## Orientation of a weakly bound incommensurate layer

A hexagonal layer whose lattice constant differs slightly from that of its substrate can lower its energy by turning through a small angle. The angle follows from a competition between compression and shear. Let $d$ be the relative mismatch, $\phi$ the rotation away from alignment, and $c_L$ and $c_T$ the longitudinal and transverse sound speeds of the layer. To leading order in $|d|$ the energy is lowest at

$$
|\phi|=
\begin{cases}
|d|\sqrt{1-2c_T^2/c_L^2}, & c_L^2>2c_T^2,\\
0, & c_L^2\le 2c_T^2 .
\end{cases}
\tag{1}
$$

The energy meant here is the sum of the elastic energy of the layer and its interaction energy with the substrate. Two derivations follow. The first solves for the displacements at a fixed angle and then varies the angle. The second minimises the total energy, eliminating the angle before the polarisation of the displacement.

### Model and conventions

The system is a model two-dimensional channel monolayer on the basal plane of graphite. The substrate is rigid and has lattice constant $a$. The layer is flat and has the mean lattice constant $b=a(1+d)$, which is held fixed. Each unit cell of the layer is treated as one rigid unit of mass $m$, so the units form a triangular lattice. Angles are in radians, and $\phi$ is positive for a counterclockwise turn of the layer.

A unit at the in-plane position $\mathbf r$ has the substrate energy

$$
V(\mathbf r)=2V_1\sum_{j=1}^{3}\cos(\mathbf G_j\cdot\mathbf r),\qquad |\mathbf G_j|=G=\frac{4\pi}{\sqrt3\,a}.
\tag{2}
$$

The vectors $\pm\mathbf G_j$ form the first shell of substrate reciprocal vectors, and $V_1$ is real. The displacement of a unit from its site in the uniform, rotated layer is $\mathbf u$. The premises are $|\mathbf G_j\cdot\mathbf u|\ll1$ and harmonic forces within the layer. Energies are kept to order $V_1^2$ at fixed $d\neq0$, and the limit of small $|d|$ is taken afterwards. The energy is static, without thermal or zero-point motion.

For each $j$, components are taken along $\mathbf G_j$ (symbol $\parallel$) and along the direction a quarter turn counterclockwise from it (symbol $\perp$).

### First derivation: response of the lattice at fixed angle

**The wavevector of the force.** Let $\boldsymbol\tau_j$ be the reciprocal vector of the rotated layer that coincides with $\mathbf G_j$ when $d=\phi=0$. Its length is $G/(1+d)$ and it makes the angle $\phi$ with $\mathbf G_j$. At every layer site $\mathbf R$, the product $\boldsymbol\tau_j\cdot\mathbf R$ is a multiple of $2\pi$. Here the origin is placed on a site; another rigid translation of the layer merely shifts the phases of the three force waves and leaves the averages below unchanged. Hence

$$
\sin(\mathbf G_j\cdot\mathbf R)=\sin(\mathbf q_j\cdot\mathbf R),\qquad \mathbf q_j=\mathbf G_j-\boldsymbol\tau_j .
$$

The components of $\mathbf q_j$ are

$$
q_\parallel=G\left(1-\frac{\cos\phi}{1+d}\right),\qquad
q_\perp=-\frac{G\sin\phi}{1+d}.
\tag{3}
$$

For small $d$ and $\phi$ they become

$$
\mathbf q_j=G\,(d,\,-\phi),\qquad q^2=G^2(d^2+\phi^2).
\tag{4}
$$

**The displacement.** The force $-\nabla V$ at the undisplaced sites is

$$
\mathbf F(\mathbf R)=2V_1\sum_j\mathbf G_j\sin(\mathbf q_j\cdot\mathbf R).
$$

A triangular lattice has inversion symmetry, so a sine wave of force produces a sine wave of displacement with the same wavevector. Write $\mathbf u=\sum_j\mathbf A_j\sin(\mathbf q_j\cdot\mathbf R)$. Static balance requires $\mathsf D(\mathbf q_j)\mathbf A_j=2V_1\mathbf G_j$, where $\mathsf D$ is the force-constant matrix for a plane wave.

Sixfold symmetry makes the long-wave elasticity of the layer isotropic. With $\hat{\mathbf q}$ the unit vector along $\mathbf q$ and $\hat{\mathbf n}$ the unit vector normal to it in the plane,

$$
\mathsf D(\mathbf q)=m q^2\left(c_L^2\,\hat{\mathbf q}\hat{\mathbf q}^{T}+c_T^2\,\hat{\mathbf n}\hat{\mathbf n}^{T}\right).
\tag{5}
$$

Inverting this matrix gives

$$
\mathbf A_j=\frac{2V_1}{mq^2}\left[\frac{\hat{\mathbf q}(\hat{\mathbf q}\cdot\mathbf G_j)}{c_L^2}+\frac{\hat{\mathbf n}(\hat{\mathbf n}\cdot\mathbf G_j)}{c_T^2}\right].
$$

**The energy.** For small nonzero $\mathbf q_j$, the site average of $V(\mathbf R)$ vanishes, different waves are orthogonal, and $\sin^2(\mathbf q_j\cdot\mathbf R)$ averages to $1/2$. The energy per unit is therefore

$$
E=\sum_j\left[\tfrac14\mathbf A_j^T\mathsf D\mathbf A_j-V_1\mathbf G_j\cdot\mathbf A_j\right]
=-\tfrac12V_1\sum_j\mathbf G_j\cdot\mathbf A_j .
$$

The term of second order in $\mathbf u$ from the substrate energy is of order $V_1^3$ and is dropped under the stated expansion. The three waves contribute equally by symmetry:

$$
E=-\frac{3V_1^2}{mq^2}\left[\frac{(\hat{\mathbf q}\cdot\mathbf G)^2}{c_L^2}+\frac{(\hat{\mathbf n}\cdot\mathbf G)^2}{c_T^2}\right].
\tag{6}
$$

Equation (4) gives $(\hat{\mathbf q}\cdot\mathbf G)^2=G^2d^2/(d^2+\phi^2)$ and $(\hat{\mathbf n}\cdot\mathbf G)^2=G^2\phi^2/(d^2+\phi^2)$. Thus

$$
E(\phi)=-\frac{3V_1^2}{m}\,\frac{d^2/c_L^2+\phi^2/c_T^2}{(d^2+\phi^2)^2}.
\tag{7}
$$

**The minimum.** Put $x=\phi^2/d^2$ and $\eta=c_L^2/c_T^2$. Then

$$
E=-\frac{3V_1^2}{mc_L^2d^2}\,g(x),\qquad g(x)=\frac{1+\eta x}{(1+x)^2},
$$

$$
g'(x)=\frac{\eta-2-\eta x}{(1+x)^3}.
\tag{8}
$$

If $\eta>2$, $g$ rises up to $x=1-2/\eta$ and falls beyond it. This is the maximum of $g$ and hence the minimum of $E$, which gives the first line of (1). If $\eta\le2$, $g$ falls for all $x>0$, so the minimum of $E$ lies at $\phi=0$.

Layers with $\eta\le2$ have a single energy minimum at alignment, whereas those with $\eta>2$ have two equal minima at opposite angles. The curves show the energy (7) against $\phi/d$ for four values of $\eta$, with $V_1$, $m$, $c_L$ and $d$ held fixed and the energy divided by its magnitude at $\phi=0$. From $\eta=3$ to $\eta=4$ the two minima deepen and move further from alignment.

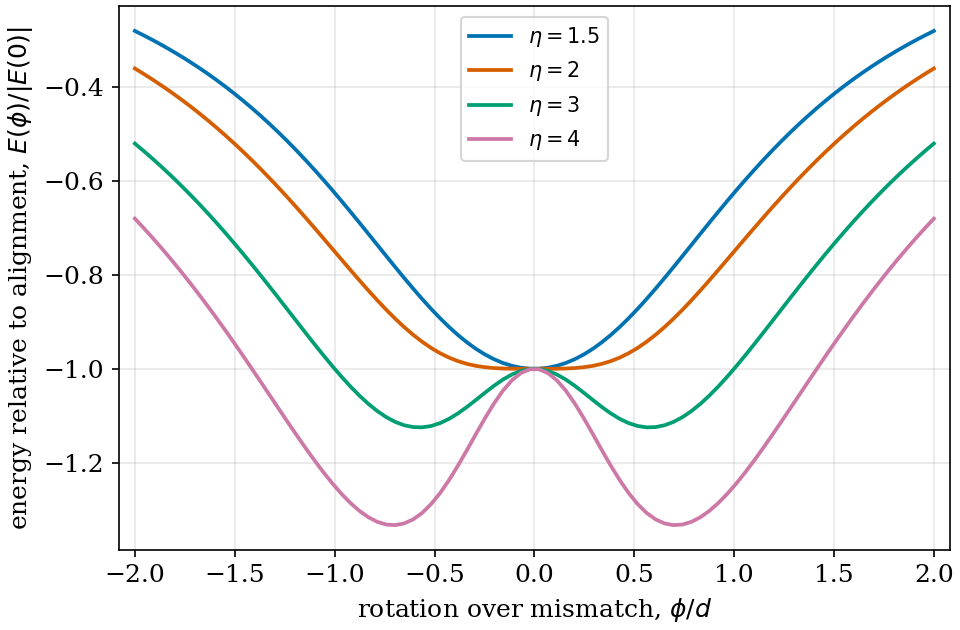

The search near alignment suffices for small $|d|$. By symmetry the angle can be restricted to $|\phi|\le\pi/6$. At a fixed nonzero angle in this range $\mathbf q_j$ stays away from the reciprocal lattice of the layer as $d\to0$. In a stable layer $\mathsf D(\mathbf q_j)$ is then positive definite and $E$ stays finite. At the minimum just found, $E$ falls as $-1/d^2$.

**A lattice test.** Let nearest neighbours be joined by central springs of constant $\kappa$, with bond directions $\mathbf n_i$. Counting opposite bonds together,

$$
\mathsf D(\mathbf q)=2\kappa\sum_{i=1}^{3}\left[1-\cos(b\,\mathbf q\cdot\mathbf n_i)\right]\mathbf n_i\mathbf n_i^T .
\tag{9}
$$

At long wavelength this becomes $\frac{3}{8}\kappa b^2(q^2\mathsf 1+2\mathbf q\mathbf q^T)$. Comparison with (5) gives $mc_T^2=\frac{3}{8}\kappa b^2$ and $mc_L^2=\frac{9}{8}\kappa b^2$, so $\eta=3$ and (1) predicts $|\phi/d|=1/\sqrt3=$ 0.5774. For a test mismatch $d=$ 0.001, minimisation with the full cosines of (9) and the unexpanded geometry gives $|\phi/d|=$ 0.5767.

### Second derivation: the angle eliminated before the polarisation

**The offset field.** Treat the layer as a continuum with $\sigma$ units and mass $\rho=m\sigma$ per area. Start from a layer in perfect registry, enlarge it by the factor $1+d$, and turn it by $\phi$. To first order in $d$ and $\phi$, the material now at $\mathbf r$ has moved out of registry by

$$
\mathbf s(\mathbf r)=d\,\mathbf r+\phi\,\hat{\mathbf z}\times\mathbf r ,
$$

where $\hat{\mathbf z}$ is the upward normal. With coordinates $(r_\parallel,r_\perp)$ along and across $\mathbf G_j$, the phase mismatch is

$$
\theta_j=\mathbf G_j\cdot\mathbf s=G(d\,r_\parallel-\phi\,r_\perp).
$$

A further displacement $\mathbf u$ changes the phase to $\theta_j+\mathbf G_j\cdot\mathbf u$. The interaction energy per area is $2\sigma V_1\sum_j\cos(\theta_j+\mathbf G_j\cdot\mathbf u)$.

**The energy of a wave.** Its part linear in $\mathbf u$ is $-2\sigma V_1\sum_j\sin\theta_j\,\mathbf G_j\cdot\mathbf u$. Fourier components of $\mathbf u$ other than $\sin\theta_j$ do not lower this term and do not lower the elastic energy, so they can be set to zero. It remains to take $\mathbf u=\sum_j\mathbf A_j\sin\theta_j$. Averaged over area, each wave has the interaction energy $-\sigma V_1GA_\parallel$.

With strain tensor $\varepsilon$ and two-dimensional Lamé coefficients $\lambda$ and $\mu$, the elastic energy per area is $\frac12\lambda(\mathrm{tr}\,\varepsilon)^2+\mu\,\mathrm{tr}\,\varepsilon^2$. For a wave with phase gradient $\mathbf k=G(d,-\phi)$, its average is

$$
\tfrac14\left[(\lambda+2\mu)(\mathbf k\cdot\mathbf A)^2+\mu(\mathbf k\times\mathbf A)^2\right].
\tag{10}
$$

Here $\mathbf k\times\mathbf A=k_\parallel A_\perp-k_\perp A_\parallel$. The sound speeds obey $\rho c_L^2=\lambda+2\mu$ and $\rho c_T^2=\mu$. Put $t=A_\perp/A_\parallel$. A wave with $A_\parallel=0$ gains no interaction energy and can be left aside. The energy per area of one wave is

$$
e=\tfrac14\rho G^2A_\parallel^2B-\sigma V_1GA_\parallel,
\tag{11}
$$

$$
B=c_L^2(d-\phi t)^2+c_T^2(dt+\phi)^2 .
\tag{12}
$$

The angle enters through the stiffness $B$ alone. Minimising (11) over $A_\parallel$ gives $e=-\sigma V_1^2/(mB)$, so the lowest energy belongs to the smallest $B$. The three waves have the same function $B$, so one common pair $(\phi,t)$ minimises all three energies together.

**Eliminating the angle.** At fixed $t$, $B$ is a quadratic function of $\phi$ with a positive leading coefficient. Define

$$
Y=c_L^2t^2+c_T^2,\qquad \Delta=c_L^2-c_T^2 .
$$

A stable layer has $\lambda+\mu>0$ and therefore $\Delta>0$. The minimum over the angle lies at

$$
\phi=\frac{d\,t\,\Delta}{Y},\qquad
B_{\min}=d^2\,\frac{c_L^2c_T^2(1+t^2)^2}{Y}.
\tag{13}
$$

Since $c_L^2(1+t^2)=Y+\Delta$, this is

$$
B_{\min}=d^2\frac{c_T^2}{c_L^2}\,\frac{(Y+\Delta)^2}{Y}
=d^2\frac{c_T^2}{c_L^2}\left[4\Delta+\frac{(Y-\Delta)^2}{Y}\right].
\tag{14}
$$

**Choosing the polarisation.** The definition of $Y$ requires $Y\ge c_T^2$. If $c_L^2>2c_T^2$, then $\Delta>c_T^2$ and the value $Y=\Delta$ is allowed. It makes the square in (14) vanish, so it is the global minimum of $B_{\min}$. It corresponds to

$$
t^2=1-\frac{2c_T^2}{c_L^2}.
$$

Equation (13) then reduces to $\phi=dt$, which is the first line of (1). The two signs of $t$ give two equivalent orientations.

If $c_L^2\le2c_T^2$, then $\Delta\le c_T^2\le Y$. The last term of (14) equals $Y-2\Delta+\Delta^2/Y$, whose derivative $1-\Delta^2/Y^2$ is positive for $Y>\Delta$. The smallest allowed value $Y=c_T^2$ is therefore best. It gives $t=0$ and $\phi=0$, the second line of (1).

For the rotated state, dividing the sum of the three wave energies by $\sigma$ gives the energy per unit

$$
E_{\min}=-\frac{3V_1^2c_L^2}{4md^2c_T^2(c_L^2-c_T^2)} .
\tag{15}
$$

Substituting the angle (1) into (7) gives the same value. The second derivation also shows the shape of the distortion: $\mathbf A$ is proportional to $(d,\phi)$ while $\mathbf k$ is proportional to $(d,-\phi)$. The displacement is the mirror image of the wavevector in the direction of $\mathbf G_j$, up to its sign and length.

### What each route assumes

Both routes assume a rigid substrate, a flat layer of fixed mean spacing, one shell of equal substrate harmonics, harmonic layer forces, small phase displacements and a static energy. Both take weak coupling at fixed mismatch before the limit of small mismatch.

The first route further assumes:

- one rigid unit per cell on a lattice with inversion symmetry;
- a stable force-constant matrix, with the isotropic long-wave form (5);
- static balance of the force on every unit, from which the displacement is found.

The second route further assumes:

- a continuous layer with a smooth offset field, linear in $d$ and $\phi$;
- isotropic Lamé elasticity with $\mu>0$ and $\lambda+\mu>0$;
- a minimum of the total energy with respect to angle and displacement together, which permits the angle to be eliminated before the polarisation.

The first route retains the discrete sites and can be evaluated with a full force-constant matrix such as (9). The second starts at long wavelength and proves the minimum by completing a square.

### A model channel layer on graphite

The compiled lattice constant of graphite is $a=$ 2.461 Å at 300 K (Wikipedia). The model layer has the assumed lattice constant $b=$ 2.50 Å and the assumed sound speeds $c_L=$ 20000 m/s and $c_T=$ 12000 m/s. Its mismatch is

$$
d=\frac{b-a}{a},
$$

which equals 1.58 %. The ratio $c_L^2/c_T^2$ is 2.78, so $c_L^2>2c_T^2$ and the layer rotates. Equation (1) gives $|\phi|=$ 0.480°. Minimising (6) with the unexpanded wavevector (3), while keeping the long-wave form (5), gives 0.470°.

By (4) the wavevector of the moiré pattern is inclined to $\mathbf G_j$ by $\arctan|\phi/d|=$ 27.9°. Since the wavevectors have length $G\sqrt{d^2+\phi^2}$, the lattice constant of the pattern is $a/\sqrt{d^2+\phi^2}=$ 13.7 nm.

For the energy, assume a unit mass $m=$ 25 amu and a substrate amplitude $V_1=$ 0.1 meV. The rotated state then lies 9.81 × 10⁻⁵ meV per unit below the aligned state. From (11), $GA_\parallel=2V_1/(mB)$. Adding the largest amplitudes of the three waves bounds $|\mathbf G_j\cdot\mathbf u|$ by

$$
\frac{6V_1}{mB}\sqrt{1+t^2},
$$

which is 0.0283 at the energy minimum, in keeping with the premise of small phase displacements. These angles and energies belong to the assumed model layer.